# Peak carrier density in a spherical electron-beam generation volume

## Premises and conventions

An electron beam creates electron-hole pairs at a total rate $G$, counted in pairs per unit time. The pairs appear with uniform density in a sphere of radius $R$ centred at the origin of a crystal. The quantity sought is the largest excess pair density in the steady state. The premises are as follows.

1. The crystal is homogeneous, isotropic and infinite. A plane surface is introduced later as a separate problem.
2. The excess density $n$ is measured from equilibrium. The pair flux is $\mathbf J=-D\nabla n$, with a diffusion coefficient $D$ that depends on neither position nor $n$.
3. The net recombination rate per unit volume is $n/\tau$, with a constant lifetime $\tau$.
4. The generation rate per unit volume is
$$
g=\frac{3G}{4\pi R^3}\quad (r<R),\qquad g=0\quad (r>R).
$$
5. The density is finite everywhere and, together with its gradient, decays exponentially at large distance.

The diffusion length and the reduced radius are defined by
$$
L=\sqrt{D\tau},\qquad x=\frac{R}{L}.
$$
In what follows, the symbol $g$ standing alone means the value inside the sphere.

## The radial problem

In the steady state, the divergence of the flux equals generation minus recombination. Inside and outside the sphere this gives
$$
D\nabla^2 n-\frac{n}{\tau}+g=0\quad(r<R),\qquad
D\nabla^2 n-\frac{n}{\tau}=0\quad(r>R). \tag{1}
$$

Two conditions join the regions. A jump of $n$ at $r=R$ would require an infinite diffusion flux there, so $n$ is continuous. A jump of the radial flux would require a source concentrated on the spherical surface, and the premises contain none. Since $D$ is the same on both sides, $dn/dr$ is continuous as well.

These conditions fix a single solution. Let $w$ be the difference of two solutions. The source cancels, so $D\nabla^2w=w/\tau$ in each region. Multiplication by $w$ and integration over all space give
$$
D\int|\nabla w|^2\,dV+\frac{1}{\tau}\int w^2\,dV=0.
$$
The surface terms at $r=R$ cancel by continuity, and those at infinity vanish by the assumed decay. Both integrals are non-negative, hence $w=0$. A spherically symmetric function that meets all the conditions is therefore the solution.

For such a function,
$$
\nabla^2n=\frac{1}{r}\frac{d^2(rn)}{dr^2}.
$$
With $u=rn$, equation (1) becomes
$$
u''-\frac{u}{L^2}=-\frac{g r}{D}\quad(r<R),\qquad
u''-\frac{u}{L^2}=0\quad(r>R).
$$
A particular solution inside is $u=g\tau r$, because its second derivative is zero and $\tau/L^2=1/D$. The general solution inside is
$$
u=g\tau r+a\sinh\frac rL+b\cosh\frac rL.
$$
A nonzero $b$ would make $n=u/r$ diverge at the origin, so $b=0$. Outside, the growing exponential is excluded by the decay condition, and $u=c\,e^{-r/L}$.

## Matching at the edge of the sphere

Since $u'=n+rn'$, continuity of $n$ and $n'$ is equivalent to continuity of $u$ and $u'$. At $r=R$ the two conditions read
$$
g\tau R+a\sinh x=c\,e^{-x},
$$
$$
g\tau L+a\cosh x=-c\,e^{-x},
$$
where the derivative condition has been multiplied by $L$. Their sum eliminates $c$:
$$
g\tau(R+L)+a\,e^{x}=0,
\qquad
a=-g\tau L(1+x)e^{-x}.
$$
The first condition then gives
$$
\begin{aligned}
c&=e^x\left(g\tau R+a\sinh x\right)\\
&=g\tau L\left[x e^x-(1+x)\sinh x\right]\\
&=g\tau L\left(x\cosh x-\sinh x\right),
\end{aligned}
$$
where $e^x=\cosh x+\sinh x$ was used in the last step. The complete density is
$$
n(r)=g\tau\left[1-(1+x)e^{-x}\,\frac{\sinh(r/L)}{r/L}\right]
\quad(r\le R), \tag{2}
$$
$$
n(r)=\frac{G\,\Phi(x)}{4\pi D}\,\frac{e^{-r/L}}{r}
\quad(r\ge R),\qquad
\Phi(x)=\frac{3(x\cosh x-\sinh x)}{x^3}. \tag{3}
$$
The prefactor in (3) follows from $g\tau L=3GL^3/(4\pi D R^3)=3G/(4\pi D x^3)$.

## The centre is the peak

The density falls with radius in both regions. To show this inside, set $s=r/L$ and differentiate:
$$
\frac{d}{ds}\frac{\sinh s}{s}=\frac{s\cosh s-\sinh s}{s^2}.
$$
The numerator is zero at $s=0$ and has the derivative $s\sinh s$, which is positive for $s>0$. The numerator is therefore positive for $s>0$, and $\sinh s/s$ increases. It enters (2) with a negative coefficient, so $n$ decreases from the centre to the edge.

The same inequality shows that $\Phi(x)>0$. Outside, $n$ is thus a positive constant times $e^{-r/L}/r$, which also decreases. The centre is the unique maximum.

Since $\sinh s/s\to1$ as $s\to0$, the peak density is
$$
\boxed{\,n_0=\frac{3G\tau}{4\pi R^3}
\left[1-\left(1+\frac RL\right)e^{-R/L}\right]\,} \tag{4}
$$

## The same result by superposition

The central density can also be built from point sources. As $R\to0$ at fixed $G$ and $L$, the series
$$
x\cosh x-\sinh x=\frac{x^3}{3}+\frac{x^5}{30}+\cdots
$$
gives $\Phi\to1$. Equation (3) then shows that a point source of unit rate produces the density
$$
K(r)=\frac{e^{-r/L}}{4\pi D r}.
$$
Because the diffusion equation is linear, the contributions of all volume elements add. A shell between $r$ and $r+dr$ generates $4\pi r^2 g\,dr$ pairs per unit time, and each of its elements lies at distance $r$ from the centre. Hence
$$
n_0=\int_0^R 4\pi r^2 g\,K(r)\,dr
=\frac gD\int_0^R r\,e^{-r/L}\,dr.
$$
With $t=r/L$ and integration by parts,
$$
\int_0^x t e^{-t}\,dt=\left[-t e^{-t}\right]_0^x+\int_0^x e^{-t}\,dt
=1-(1+x)e^{-x}.
$$
Since $L^2/D=\tau$, this reproduces (4). The bracket in (4) is therefore the integral
$$
h(x)=\int_0^x t e^{-t}\,dt=1-(1+x)e^{-x}, \tag{5}
$$
a form that makes its limits easy to bound.

## Where the pairs recombine

The rate at which pairs leave the sphere is the outward flux through its surface. Differentiation of (3) at $r=R$ gives
$$
-4\pi R^2D\left.\frac{dn}{dr}\right|_{R}
=G\,\Phi(x)(1+x)e^{-x}.
$$
The escaping fraction is thus
$$
P(x)=\Phi(x)(1+x)e^{-x}. \tag{6}
$$
The fraction that recombines inside can be found independently by integrating $n/\tau$ from (2). In units of $G$ it is
$$
\frac{3}{x^3}\int_0^x\left[s^2-(1+x)e^{-x}s\sinh s\right]ds
=1-\frac{3(1+x)e^{-x}}{x^3}(x\cosh x-\sinh x)
=1-P(x).
$$
Generation and loss therefore balance. For small $x$, the expansions $\Phi=1+x^2/10+\cdots$ and $(1+x)e^{-x}=1-x^2/2+\cdots$ give
$$
1-P(x)=\frac{2x^2}{5}+O(x^3).
$$
When the diffusion length is much larger than the sphere, nearly every pair leaves the sphere before it recombines. The central density is then set by outward diffusion.

## Limits and a two-sided bound

For $t>0$, the inequalities $1-t<e^{-t}<1$ hold. Inserted into (5), they give
$$
\frac{x^2}{2}-\frac{x^3}{3}<h(x)<\frac{x^2}{2}.
$$
Multiplication by $3G\tau/(4\pi R^3)$ and use of $\tau x^2=R^2/D$ yield
$$
n_{\rm d}\left(1-\frac{2R}{3L}\right)<n_0<n_{\rm d},
\qquad
n_{\rm d}=\frac{3G}{8\pi DR}. \tag{7}
$$
Both bounds converge to $n_{\rm d}$ as $R/L\to0$. This proves the diffusion-limited result
$$
n_0\to\frac{3G}{8\pi DR}\qquad(R\ll L).
$$
At fixed $G$, $D$ and $R$, a longer lifetime cannot raise the peak above $n_{\rm d}$.

The profile within the sphere simplifies in the same limit. Expansion of both factors in (2) gives
$$
1-(1+x)e^{-x}\frac{\sinh(r/L)}{r/L}
=\frac{R^2}{2L^2}-\frac{r^2}{6L^2}+O(x^3),
$$
so that
$$
n(r)\to\frac{g}{6D}\left(3R^2-r^2\right)\qquad(r\le R).
$$
The edge density is $G/(4\pi DR)$, which is two thirds of the central density.

In the opposite limit, $(1+x)e^{-x}\to0$ as $x\to\infty$, and $n_0\to g\tau$. Generation and recombination then balance locally at the centre.

## Sensitivity to the parameters

Logarithmic derivatives show how an uncertainty in each parameter passes to the peak. Define
$$
S(x)=\frac{d\ln h}{d\ln x}=\frac{x^2e^{-x}}{h(x)}.
$$
Equation (4) reads $n_0=3G\tau h(x)/(4\pi R^3)$ with $x=R(D\tau)^{-1/2}$. With the other parameters held fixed in each case,
$$
\frac{\partial\ln n_0}{\partial\ln R}=S-3,\qquad
\frac{\partial\ln n_0}{\partial\ln\tau}=1-\frac S2,\qquad
\frac{\partial\ln n_0}{\partial\ln D}=-\frac S2. \tag{8}
$$
For $0<t<x$ one has $e^{-t}>e^{-x}$, so $h(x)>x^2e^{-x}/2$ and $0<S<2$. The lifetime exponent therefore lies between 0 and 1, and the radius exponent between $-3$ and $-1$.

For small $x$, division of $x^2e^{-x}$ by $h=x^2/2-x^3/3+\cdots$ gives $S=2-2x/3+\cdots$. The lifetime exponent then tends to zero as $x/3$, while the exponents of $R$ and $D$ both tend to $-1$. In this regime the generation radius and the diffusion coefficient control the peak.

## A plane surface above the sphere

A beam enters a crystal through a surface, which the infinite geometry lacks. Its effect on the central density can be found for two boundary conditions. Let the crystal fill $z>0$, and let the sphere be centred at depth $z_0\ge R$, so that it lies wholly within the crystal.

Place an image sphere of equal radius at height $z_0$ above the surface. Its source lies outside the crystal, so its density satisfies the source-free equation throughout $z>0$. Let $r_1$ and $r_2$ be the distances from the centres of the real and image spheres. The two combinations
$$
n_\pm=n(r_1)\pm n(r_2)
$$
then satisfy the required diffusion equation in the crystal.

On $z=0$ the distances are equal. The combination $n_+$ is even in $z$ and has zero normal derivative there, as a surface without recombination requires. The combination $n_-$ vanishes there, as a perfectly absorbing surface requires. The uniqueness argument carries over, because the additional surface term contains the product of $w$ and its normal derivative, and one of these factors is zero.

The image centre is at distance $2z_0$ from the real centre. Equation (3) therefore gives the density at the centre of the real sphere:
$$
n_\pm^{\rm centre}
=n_0\pm\frac{G\,\Phi(x)}{8\pi Dz_0}\,e^{-2z_0/L}. \tag{9}
$$
For a sphere that touches the surface, $z_0=R$. In the limit $R\ll L$, equation (9) becomes
$$
n_\pm^{\rm centre}\to n_{\rm d}\left(1\pm\frac13\right).
$$

These are central densities and not maxima. The gradient of $n(r_1)$ vanishes at the centre, but that of $n(r_2)$ does not, so the maximum is displaced. For the surface without recombination, an upper bound on the density follows directly. Every point of the crystal is at least $z_0$ from the image centre, and $n(r)$ decreases with $r$. Hence
$$
n_+\le n_0+n(z_0) \tag{10}
$$
throughout the crystal.

## Numerical illustration: a 30 keV beam in germanium

Consider a model of n-type germanium at 300 K under a beam of energy $E_b=$ 30 keV and current $I_b=$ 0.1 nA. Let $\eta$ be the fraction of the incident energy deposited in the crystal, and let $\varepsilon$ be the mean energy spent per pair. The beam delivers $I_b/q$ electrons per unit time, where $q$ is the elementary charge, so
$$
G=\frac{\eta I_bE_b}{q\,\varepsilon}.
$$
The pair energy is modelled as $\varepsilon=kE_g$. The fundamental gap is $E_g=$ 0.66 eV, a compiled value for 300 K (Wing 2021). The remaining parameters are assumed:

| Assumed model parameter | Value |
|---|---:|
| Ratio $k$ of pair energy to gap | 4.5 |
| Deposited energy fraction $\eta$ | 0.8 |
| Generation radius $R$ | 2 µm |
| Diffusion coefficient $D$ | 50 cm²/s |
| Lifetime $\tau$ | 0.1 ms |
| Donor density $N_D$ | 10¹⁶ cm⁻³ |

The pair energy is 2.97 eV, and the total generation rate is $G=$ 5.04 × 10¹² s⁻¹. The diffusion length is $L=$ 707 µm, so $R/L=$ 0.00283. The lifetime is thus long in the sense needed for the diffusion limit.

How long must the lifetime be before the peak density stops depending on it? The plot shows $n_0$ from (4) against $\tau$, together with its two limits, for fixed $R=$ 2 µm, $D=$ 50 cm²/s and $G=$ 5.04 × 10¹² s⁻¹. The peak follows $g\tau$ at short lifetimes and levels off towards $n_{\rm d}$ beyond the marked lifetime of 0.80 ns, at which $L=R$.

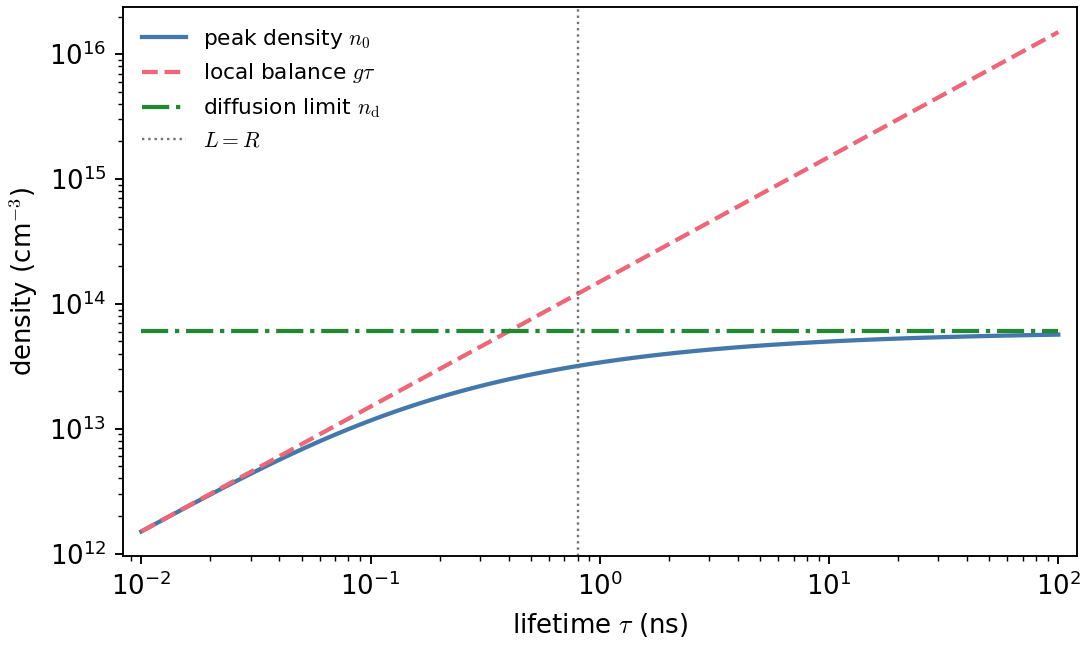

Equation (4) gives the peak density in the infinite crystal:

$n_0=$ **6.01 × 10¹³ cm⁻³**.

The diffusion-limited expression gives 6.02 × 10¹³ cm⁻³. The relative difference is 0.0019, within the bound $2R/(3L)=$ 0.0019 from (7). The local-balance value $g\tau$ would exceed the peak by a factor of 2.50 × 10⁵, because a fraction of only 3.2 × 10⁻⁶ of the pairs recombines inside the sphere. The lifetime exponent from (8) is 9.4 × 10⁻⁴.

For a sphere that touches the surface, equation (9) gives a central density of 8.00 × 10¹³ cm⁻³ without surface recombination and 4.01 × 10¹³ cm⁻³ with a perfectly absorbing surface. The bound (10), divided by the donor density, is 0.010. The excess density therefore stays well below the doping, consistent with the low-injection premise under which this model takes $D$ and $\tau$ as constants.